\section{Feedforward gain for oxide CMP with a noisy thickness reading}

\subsection{Model and symbols}

An oxide film arrives at chemical-mechanical polishing (CMP) with a thickness that varies from wafer to wafer. A thickness reading taken before the polish is fed forward to the polishing time. The question is which fraction of the measured deviation the time should correct.

Let $x$ be the true deviation of a wafer's incoming thickness from its mean, and let $e$ be the error of the reading. The reading then deviates from its mean by
\begin{equation}
y = x + e .
\label{eq:reading}
\end{equation}
Both $x$ and $e$ have mean zero, and they are independent. Their variances are $U = \mathrm{Var}(x) > 0$ and $M = \mathrm{Var}(e) > 0$. The variance of the readings is written $S = \mathrm{Var}(y)$. All three are variances of the full population, so that sampling error in their estimates plays no part below.

Without compensation, the incoming deviation moves the output by $g x$, where $g \neq 0$ is the sensitivity. The controller subtracts a fraction $k$ of the effect it infers from the reading, which leaves the output deviation
\begin{equation}
z = g x - k g y = g\left[(1-k)\,x - k\,e\right].
\label{eq:output}
\end{equation}
The value $k=0$ means no compensation, and $k=1$ means full compensation of the measured deviation.

For the polish, the output is the oxide thickness that remains. The removal rate $R$ is taken as known and the same for all wafers, and a polish of duration $t$ removes $Rt$. The remaining thickness is the incoming thickness minus $Rt$, so $g=1$. With $t_0$ the time that brings a wafer of mean thickness to target, equation \eqref{eq:output} is realised by
\begin{equation}
t = t_0 + \frac{k g y}{R} .
\label{eq:time}
\end{equation}
A wafer that reads thick is polished longer.

The worked example is a model line. Its logged readings have a standard deviation $\sqrt{S}$ of 5 nm, and the reading error has a standard deviation $\sqrt{M}$ of 4 nm. The removal rate is assumed to be 4 nm/s.

\subsection{Wrong attempt: do not use this gain}

\textbf{This attempt contains an error, and its final answer is wrong.}

Since $x$ and $e$ are independent, the variance of \eqref{eq:output} is
\begin{equation}
V(k) = g^2\left[(1-k)^2 U + k^2 M\right].
\label{eq:variance}
\end{equation}
Its derivative is
\begin{equation}
\frac{dV}{dk} = 2g^2\left[k\,(U+M) - U\right],
\label{eq:derivative}
\end{equation}
which vanishes at $k = U/(U+M)$. The second derivative, $2g^2(U+M)$, is positive, so this is the minimum.

Now the formula needs numbers. The variance of the incoming thickness is read off the log of incoming measurements:
\begin{equation}
U = S \qquad \textbf{(wrong)} .
\label{eq:slip}
\end{equation}
Inserting this gives the gain
\begin{equation}
k_{\mathrm w} = \frac{S}{S+M} \qquad \textbf{(wrong)}
\label{eq:wronggain}
\end{equation}
and the forecast residual variance
\begin{equation}
V_{\mathrm{forecast}} = g^2\,\frac{S M}{S+M} \qquad \textbf{(wrong)} .
\label{eq:wrongforecast}
\end{equation}
For the model line the attempt concludes that the controller should use $k_{\mathrm w} =$ 0.610, and that the remaining thickness will then have a standard deviation of 3.12 nm. Both numbers are wrong.

\subsection{The symptom}

Test the answer on a line whose incoming wafers are all alike. Let $U \to 0$ while $M$ stays fixed. There is then nothing to correct, and every deviation in the log is reading error, so $S \to M$. The right gain must go to zero. The attempt gives instead
\begin{equation}
k_{\mathrm w} \to \frac{M}{M+M} = \frac12 .
\label{eq:symptom}
\end{equation}
The controller would take half of each reading error and polish it into a uniform set of wafers. By \eqref{eq:variance} with $U=0$, the output variance would rise from zero to $g^2M/4$.

The check for harm fails as well. Full compensation leaves $V(1) = g^2 M$, and no compensation leaves $V(0) = g^2 U$. Full compensation is therefore worse than none when $M > U$. Someone who puts $S$ in place of $U$ asks whether $M > S$. The readings contain the error and the true variation together, so $S$ exceeds $M$ whenever $U>0$, and the warning never comes.

\subsection{The faulty line}

The fault is equation \eqref{eq:slip}. The minimisation before it is sound. The symbol $U$ in \eqref{eq:variance} is the variance of the true thickness $x$, while the log holds values of $y$. From \eqref{eq:reading} and the independence of $x$ and $e$,
\begin{equation}
S = U + M, \qquad\text{hence}\qquad U = S - M .
\label{eq:mend}
\end{equation}
The slip counts the reading error as if it were incoming variation. The denominator of \eqref{eq:wronggain} then contains $M$ twice, and the numerator contains it once where it should not appear at all.

\subsection{Mended derivation}

Completing the square in \eqref{eq:variance} shows the minimum and the cost of missing it in one line:
\begin{equation}
V(k) = g^2\,\frac{U M}{U+M} + g^2\,(U+M)\,(k-k^*)^2,
\qquad k^* = \frac{U}{U+M}.
\label{eq:square}
\end{equation}
To verify it, expand the right-hand side. The coefficient of $k^2$ is $g^2(U+M)$, that of $k$ is $-2g^2U$, and the constant is $g^2\left[UM + U^2\right]/(U+M) = g^2U$. These are the coefficients of \eqref{eq:variance}.

The second term of \eqref{eq:square} is never negative and vanishes at $k=k^*$. With \eqref{eq:mend}, the best gain in terms of what the log and the error study supply is
\begin{equation}
k^* = \frac{S-M}{S} = 1 - \frac{M}{S},
\label{eq:rightgain}
\end{equation}
and the residual variance is
\begin{equation}
V(k^*) = g^2\,\frac{U M}{U+M} = g^2\,\frac{(S-M)\,M}{S} .
\label{eq:rightresidual}
\end{equation}
This is the best result among compensations proportional to $y$. The derivation used means of zero, finite variances and independence, but no particular shape of the distributions.

The symptom is gone: for $U \to 0$ at fixed $M$, the gain $k^*$ goes to zero, and so does the residual variance.

\subsection{Size of the error in general}

Written in $U$ and $M$, the wrong gain is $k_{\mathrm w} = (U+M)/(U+2M)$. It is too large by
\begin{equation}
k_{\mathrm w} - k^* = \frac{(U+M)^2 - U(U+2M)}{(U+M)(U+2M)} = \frac{M^2}{(U+M)(U+2M)} .
\label{eq:gainerror}
\end{equation}
The slip thus overcompensates for every $M>0$. Equation \eqref{eq:square} turns this into excess variance:
\begin{equation}
V(k_{\mathrm w}) - V(k^*) = g^2\,\frac{M^4}{(U+M)(U+2M)^2} .
\label{eq:excess}
\end{equation}
Dividing by $V(k^*)$ gives the relative excess $M^3/\left[U(U+2M)^2\right]$.

The wrong gain can even do worse than no compensation. From \eqref{eq:variance}, $V(k) > V(0)$ with $k>0$ requires $k(U+M) > 2U$, that is, $k > 2k^*$. For $k = k_{\mathrm w}$ this becomes $M^2 - 2UM - U^2 > 0$, or
\begin{equation}
M > \left(1+\sqrt2\right) U .
\label{eq:harm}
\end{equation}

The residual variance with the wrong gain climbs past the uncompensated level at $M/U =$ 2.41, while with the correct gain it stays below that level throughout. Plotted against $M/U$ is the residual variance divided by its uncompensated value $g^2U$, so the curves hold for any fixed $g$ and $U$.

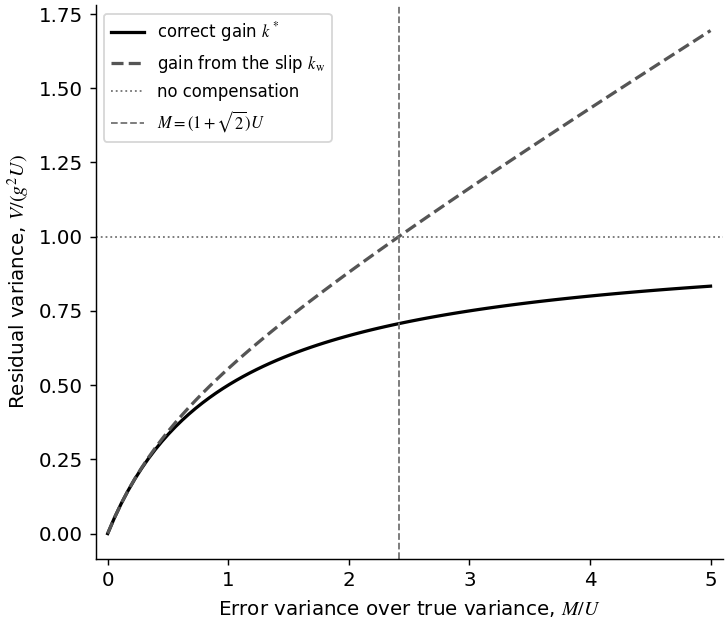

\subsection{Size of the error on the model line}

Equation \eqref{eq:mend} gives a true incoming standard deviation $\sqrt U$ of 3 nm, against the 5 nm seen in the log. The correct gain is $k^* =$ 0.360, and the slip gives 0.610. Equation \eqref{eq:variance} with the true $U$ yields these standard deviations of the remaining thickness:

\begin{center}
\begin{tabular}{lcc}
\hline
Compensation & Gain $k$ & Standard deviation (nm) \\
\hline
None & 0 & 3 \\
Correct gain & 0.360 & 2.40 \\
Gain from the slip & 0.610 & 2.71 \\
Full & 1 & 4 \\
\hline
\end{tabular}
\end{center}

The slip raises the residual variance by 27.1\% above its minimum. Measured against the variance reduction that the correct gain achieves, 48.1\% of the benefit is lost. Condition \eqref{eq:harm} is not met here, so the wrong gain still beats no compensation. Full compensation does not, because $M > U$ on this line.

The forecast \eqref{eq:wrongforecast} is off too. It promises 3.12 nm, which is more than the wafers would show with no compensation at all. The attempt nevertheless presents it as an improvement, because it believes that the uncompensated spread is 5 nm.

For a single wafer, take a reading 10 nm above the mean. Equation \eqref{eq:time} lengthens the polish by 0.900 s with the correct gain and by 1.52 s with the wrong one. The extra time removes 2.50 nm more oxide than the correct setting.

\subsection{Getting the variances from data}

\paragraph{Repeat readings.} Read each wafer twice before the polish, $y_1 = x + e_1$ and $y_2 = x + e_2$, with errors that are independent of $x$ and of each other and have variance $M$. Then
\begin{equation}
\mathrm{Var}(y_1-y_2) = 2M, \qquad \mathrm{Cov}(y_1,y_2) = U .
\label{eq:repeat}
\end{equation}
Half the variance of the difference gives $M$, and the covariance gives $U$ directly.

Check that the errors really are independent. If both readings of a wafer share an error part of variance $C$, independent of everything else, that part cancels in the difference and adds to the covariance. The covariance is then $U + C$, and taking it for $U$ again counts error as incoming variation.

\paragraph{Slope after the polish.} Run the controller with some gain $k$ and fit a straight line to the output deviation $z$ against the incoming reading $y$. From \eqref{eq:output}, $\mathrm{Cov}(z,y) = g\left[U - k(U+M)\right]$, so the slope is
\begin{equation}
b = \frac{\mathrm{Cov}(z,y)}{\mathrm{Var}(y)} = g\,(k^* - k) .
\label{eq:slope}
\end{equation}
An error in the post-polish reading leaves this slope unchanged if it is uncorrelated with $y$. A negative $b/g$ means overcompensation. With the wrong gain on the model line, the remaining thickness falls by 0.250 nm for each nanometre of incoming reading: wafers that read thick come out thin. The correction is
\begin{equation}
k^* = k + \frac{b}{g},
\label{eq:update}
\end{equation}
which brings the gain from 0.610 back to 0.360.